\section*{Kinetic exchange at second order, with site offset and intersite repulsion}

At one electron per site and strong repulsion, hopping across a bond and back couples the two spins on that bond. We derive this coupling at second order in the hopping, allowing for unequal site energies and for a repulsion between neighbouring sites.

\subsection*{Model and premises}

Take a finite lattice of $N$ sites with one orbital each, occupied by $N$ electrons. The operator $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, with $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$ and $n_i=n_{i\uparrow}+n_{i\downarrow}$. A sum over $\langle ij\rangle$ counts each bond once. Spins are measured in units of $\hbar$. The Hamiltonian is $H=H_0+T$, with
\begin{equation}
H_0=\sum_i\epsilon_i n_i+U\sum_i n_{i\uparrow}n_{i\downarrow}+V\sum_{\langle ij\rangle}n_in_j ,
\label{eq:H0}
\end{equation}
\begin{equation}
T=-\sum_{\langle ij\rangle}t_{ij}\,(A_{ij}+A_{ji}),\qquad
A_{ij}=\sum_\sigma c^\dagger_{i\sigma}c_{j\sigma}=A_{ji}^\dagger .
\label{eq:T}
\end{equation}
Thus $A_{ij}$ moves an electron from $j$ to $i$. The hoppings $t_{ij}=t_{ji}$ are real, $U>0$ and $V\ge0$.

Let $z_i$ be the number of bonds at site $i$ and $z$ the largest $z_i$. We define shifted site energies and their offsets by
\begin{equation}
\tilde\epsilon_i=\epsilon_i+z_iV,\qquad D_{ij}=\tilde\epsilon_i-\tilde\epsilon_j ,
\label{eq:offset}
\end{equation}
and write $W$ for the largest $\tilde\epsilon_i$ minus the smallest. The derivation uses two conditions:
\begin{equation}
g\equiv U-zV-W>0,\qquad \tau\equiv2\sum_{\langle ij\rangle}|t_{ij}|<\frac g2 .
\label{eq:premises}
\end{equation}
Orders in $t$ refer to scaling all $t_{ij}$ by a common factor, with the lattice and $H_0$ fixed.

\subsection*{Step 1: the spectrum without hopping}

$H_0$ is diagonal in the occupation numbers. Write $n_i=1+\delta_i$, where $\delta_i$ is $-1$, $0$ or $1$ and $\sum_i\delta_i=0$. Then $n_{i\uparrow}n_{i\downarrow}=n_i(n_i-1)/2=(\delta_i^2+\delta_i)/2$, and the linear part drops out of the sum over sites. In the bond term, $n_in_j=1+\delta_i+\delta_j+\delta_i\delta_j$, and each $\delta_i$ occurs linearly once for each of its $z_i$ bonds. With $N_b$ bonds and $E_0=\sum_i\epsilon_i+N_bV$ we obtain
\begin{equation}
H_0-E_0=\sum_i\tilde\epsilon_i\delta_i+\frac U2\sum_i\delta_i^2+V\sum_{\langle ij\rangle}\delta_i\delta_j .
\label{eq:charge}
\end{equation}
The $2^N$ spin configurations with all $\delta_i=0$ have energy $E_0$. Let $P$ project onto them, and let $Q=1-P$.

Every other configuration has $m\ge1$ doubly occupied sites and as many empty ones. The first term of \eqref{eq:charge} is then at least $-mW$, and the second equals $mU$. Since $\delta_i\delta_j\ge-(\delta_i^2+\delta_j^2)/2$, the third is at least $-mzV$. Hence $H_0-E_0\ge mg$: the singly occupied states form the ground space of $H_0$, separated from the rest by a gap of at least $g$.

One hop from $j$ to a neighbour $i$ produces $\delta_i=1$ and $\delta_j=-1$. By \eqref{eq:charge} it costs
\begin{equation}
\Delta_{ij}=U-V+D_{ij},
\label{eq:cost}
\end{equation}
and the opposite hop costs $\Delta_{ji}=U-V-D_{ij}$. Both are at least $g$, so $|D_{ij}|<U-V$.

\subsection*{Step 2: eliminating the charge excitations}

For one bond and one spin direction, the hopping term has eigenvalues $0$ and $\pm t_{ij}$. The triangle inequality therefore gives $\|T\|\le\tau$. By Weyl's inequality for Hermitian matrices, adding $T$ shifts each ordered eigenvalue by at most $\tau$. With \eqref{eq:premises}, the lowest $2^N$ levels of $H$ lie within $\tau$ of $E_0$ and stay separated from all higher levels.

Let $H\psi=E\psi$ for one of these low levels. A hop out of a singly occupied state empties a site, so $PTP=0$. Projecting the eigenvalue equation with $P$ and with $Q$ gives
\begin{equation}
(E-E_0)P\psi=PTQ\psi,\qquad (QHQ-E)\,Q\psi=-QTP\psi .
\label{eq:projected}
\end{equation}
On the $Q$ space, $QHQ-E\ge g-2\tau>0$, so this operator can be inverted there. Solving the second equation for $Q\psi$ and inserting it in the first yields
\begin{equation}
(E-E_0)P\psi=-PTQ\,(QHQ-E)^{-1}\,QTP\psi .
\label{eq:closed}
\end{equation}
The right side contains two factors of $T$, so $E-E_0=O(t^2)$. Also $QHQ=QH_0Q+O(t)$. Replacing $QHQ-E$ by $Q(H_0-E_0)Q$ therefore changes the operator in \eqref{eq:closed} by $O(t^3)$. Up to that remainder, the low energies measured from $E_0$ are the eigenvalues of
\begin{equation}
H_{\rm eff}=-PT\,\frac{Q}{H_0-E_0}\,TP .
\label{eq:second}
\end{equation}

The right-hand $T$ acts through some $A_{ij}$ and creates an eigenstate of $H_0$ with excitation energy $\Delta_{ij}$. To restore single occupancy, the left-hand $T$ must take an electron from the doubly occupied site $i$ to the empty site $j$, which is the term $A_{ij}^\dagger$. Products of hops on different bonds are thus removed by $P$, also when the lattice contains triangles. What remains is
\begin{equation}
H_{\rm eff}=-\sum_{\langle ij\rangle}t_{ij}^2\,
P\left[\frac{A_{ij}^\dagger A_{ij}}{\Delta_{ij}}+\frac{A_{ji}^\dagger A_{ji}}{\Delta_{ji}}\right]P .
\label{eq:bonds}
\end{equation}

\subsection*{Step 3: from fermions to spins}

The anticommutation relation $c_{i\sigma'}c^\dagger_{i\sigma}=\delta_{\sigma\sigma'}-c^\dagger_{i\sigma}c_{i\sigma'}$ gives, for $i\ne j$,
\begin{equation}
A_{ij}^\dagger A_{ij}
=\sum_{\sigma\sigma'}c^\dagger_{j\sigma'}c_{i\sigma'}c^\dagger_{i\sigma}c_{j\sigma}
=n_j-\sum_{\sigma\sigma'}c^\dagger_{i\sigma}c_{i\sigma'}\,c^\dagger_{j\sigma'}c_{j\sigma}.
\label{eq:reorder}
\end{equation}
No further sign arises, because a product of two fermion operators on site $i$ commutes with the operators on site $j$.

Define $S_i^a=\frac12\sum_{\alpha\beta}c^\dagger_{i\alpha}\sigma^a_{\alpha\beta}c_{i\beta}$ with the Pauli matrices $\sigma^a$. Their completeness relation, $\sum_a\sigma^a_{\alpha\beta}\sigma^a_{\mu\nu}=2\delta_{\alpha\nu}\delta_{\beta\mu}-\delta_{\alpha\beta}\delta_{\mu\nu}$, gives
\begin{equation}
\mathbf S_i\cdot\mathbf S_j=\frac12\sum_{\sigma\sigma'}c^\dagger_{i\sigma}c_{i\sigma'}\,c^\dagger_{j\sigma'}c_{j\sigma}-\frac14n_in_j .
\label{eq:SS}
\end{equation}
Combining \eqref{eq:reorder} and \eqref{eq:SS}, we find $A_{ij}^\dagger A_{ij}=n_j-\frac12n_in_j-2\,\mathbf S_i\cdot\mathbf S_j$. On the $P$ space $n_i=n_j=1$, so
\begin{equation}
PA_{ij}^\dagger A_{ij}P=-2\left(\mathbf S_i\cdot\mathbf S_j-\frac14\right)P .
\label{eq:spin}
\end{equation}
The right side is symmetric in $i$ and $j$, so it serves for both terms of \eqref{eq:bonds}. Since $\mathbf S_i\cdot\mathbf S_j$ is $\frac14$ in a triplet and $-\frac34$ in the singlet, \eqref{eq:spin} equals $0$ in a triplet and $2$ in the singlet. Hopping across a bond therefore annihilates its triplet states.

\subsection*{Result}

Inserting \eqref{eq:spin} and \eqref{eq:cost} in \eqref{eq:bonds} gives the Heisenberg Hamiltonian
\begin{equation}
H_{\rm eff}=\sum_{\langle ij\rangle}J_{ij}\left(\mathbf S_i\cdot\mathbf S_j-\frac14\right),
\label{eq:heis}
\end{equation}
with
\begin{equation}
J_{ij}=2t_{ij}^2\left[\frac1{U-V+D_{ij}}+\frac1{U-V-D_{ij}}\right]
=\frac{4t_{ij}^2\,(U-V)}{(U-V)^2-D_{ij}^2}.
\label{eq:J}
\end{equation}
Under \eqref{eq:premises} both denominators in the bracket are positive. For $t_{ij}\ne0$ the coupling is thus antiferromagnetic: each bond term lowers its singlet by $J_{ij}$ and leaves its triplet at zero. The coupling is even in $D_{ij}$ and grows with $|D_{ij}|$. At fixed $D_{ij}$ it also grows with $V$, which reduces both excitation energies.

Dropping the bond indices, we have three special cases:
\begin{equation}
J=\begin{cases}
4t^2/U, & V=0,\ D=0,\\[2pt]
4t^2U/(U^2-D^2), & V=0,\\[2pt]
4t^2/(U-V), & D=0.
\end{cases}
\label{eq:cases}
\end{equation}
By \eqref{eq:offset}, the last case holds whenever the two sites have equal $\epsilon_i$ and equal $z_i$. This includes an isolated bond with $\epsilon_1=\epsilon_2$ and a periodic triangular lattice with all $\epsilon_i$ equal. In both, the hop adds $(z-1)V$ on the other bonds of the doubly occupied site, removes $(z-1)V$ on those of the empty site, and removes $V$ on the bond itself. If $z_i\ne z_j$, the repulsion contributes $(z_i-z_j)V$ to the offset.

\subsection*{An error bound for the isolated bond}

For two sites, $D=\epsilon_1-\epsilon_2$, and the three triplet states stay at $E_0$. The other three states are the singlet $|s\rangle=(c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}-c^\dagger_{1\downarrow}c^\dagger_{2\uparrow})|0\rangle/\sqrt2$ and the doubly occupied states $|d_i\rangle=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}|0\rangle$. Direct application gives $A_{12}|s\rangle=\sqrt2\,|d_1\rangle$ and $A_{21}|s\rangle=\sqrt2\,|d_2\rangle$. With $\Delta_\pm=U-V\pm D$, in the basis $(s,d_1,d_2)$,
\begin{equation}
H-E_0=\begin{pmatrix}0&-\sqrt2\,t&-\sqrt2\,t\\-\sqrt2\,t&\Delta_+&0\\-\sqrt2\,t&0&\Delta_-\end{pmatrix}.
\label{eq:matrix}
\end{equation}
Call the lowest eigenvalue $-J_b$, so that $J_b$ is the singlet--triplet splitting, and its eigenvector $(a_0,a_+,a_-)$. The last two rows give $a_\pm=\sqrt2\,t\,a_0/(\Delta_\pm+J_b)$, and the first row becomes
\begin{equation}
J_b=2t^2\left[\frac1{\Delta_++J_b}+\frac1{\Delta_-+J_b}\right].
\label{eq:secular}
\end{equation}
For $t\ne0$ the right side equals $J$ at $J_b=0$ and decreases as $J_b$ grows. There is thus one positive root, and it is smaller than $J$. With $\Delta_{\min}=U-V-|D|$ it follows that $\Delta_\pm+J_b<\Delta_\pm(1+J/\Delta_{\min})$, and hence
\begin{equation}
\frac{J}{1+J/\Delta_{\min}}<J_b<J .
\label{eq:bound}
\end{equation}
The relative error $(J-J_b)/J_b$ of the second-order result on an isolated bond is therefore below $J/\Delta_{\min}$.

\subsection*{Numerical illustration: a triangular plaquette}

Consider a model of three gate-defined quantum dots in silicon, with one orbital per dot, forming a single plaquette of a triangular lattice. We assume $U=10$~meV, $V=1$~meV and $t=0.05$~meV on all three bonds. Dots 1 and 2 have $\epsilon_1=\epsilon_2=0$, and a gate raises dot 3 by an assumed $D=4$~meV. All results below belong to this model.

Every site has $z_i=2$, so $W=D$. Then $g=4.0$~meV and $\tau=0.30$~meV, which satisfy \eqref{eq:premises}. Without offset and intersite repulsion, each bond would have $4t^2/U=1~\mu$eV. With them, \eqref{eq:J} gives
\begin{equation}
J_{12}=1.11~\mu\mathrm{eV},\qquad J_{13}=J_{23}=1.38~\mu\mathrm{eV}.
\label{eq:numbers}
\end{equation}

Let $S_{12}$ be the total spin of dots 1 and 2, and $S$ that of all three. Then $(\mathbf S_1+\mathbf S_2)\cdot\mathbf S_3=\frac12[S(S+1)-S_{12}(S_{12}+1)-\frac34]$. The spectrum of \eqref{eq:heis} consists of a quartet at zero, a doublet with $S_{12}=0$ at $-J_{12}-\frac12J_{13}$, and a doublet with $S_{12}=1$ at $-\frac32J_{13}$.

To test these levels, we diagonalise $H-E_0$ in the nine states $c^\dagger_{b\downarrow}c_{a\uparrow}|{\uparrow\uparrow\uparrow}\rangle$, with $a,b=1,2,3$. The diagonal elements are $0$ for $a=b$ and $\Delta_{ba}$ otherwise. A hop of the down electron changes $b$ and has amplitude $-t$. A hop of the up-spin hole changes $a$ and has amplitude $+t$.

\begin{center}
\begin{tabular}{lccc}
\hline
Doublet & Second order ($\mu$eV) & Diagonalisation ($\mu$eV) & Deviation (\%)\\
\hline
$S_{12}=0$ & $-1.803$ & $-1.792$ & $0.62$\\
$S_{12}=1$ & $-2.077$ & $-2.089$ & $0.60$\\
\hline
\end{tabular}
\end{center}

Both levels agree with the second-order values to better than 1\%. The two deviations have opposite signs and add in the doublet splitting, which is $J_{13}-J_{12}=0.274~\mu$eV at second order and $0.297~\mu$eV from the diagonalisation. Halving $t$ divides the two relative deviations by 2.01 and 1.97, close to the factor 2 that corresponds to a remainder of order $t^3$.

The plot below follows the two doublets as the offset $D$ is varied at fixed $U=10$~meV, $V=1$~meV and $t=0.05$~meV, over a range in which \eqref{eq:premises} holds. They are degenerate at $D=0$ and fall as the offset increases $J_{13}$, the $S_{12}=1$ doublet three times as fast as the other at second order, so the gate controls their splitting. The second-order levels stay close to those from the diagonalisation, with deviations that grow as the lowest excitation energy $U-V-D$ shrinks.

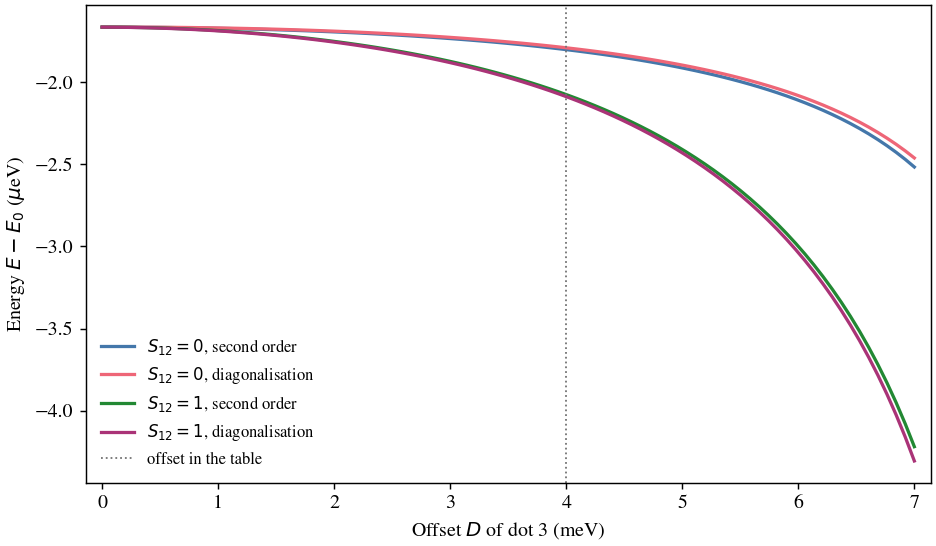

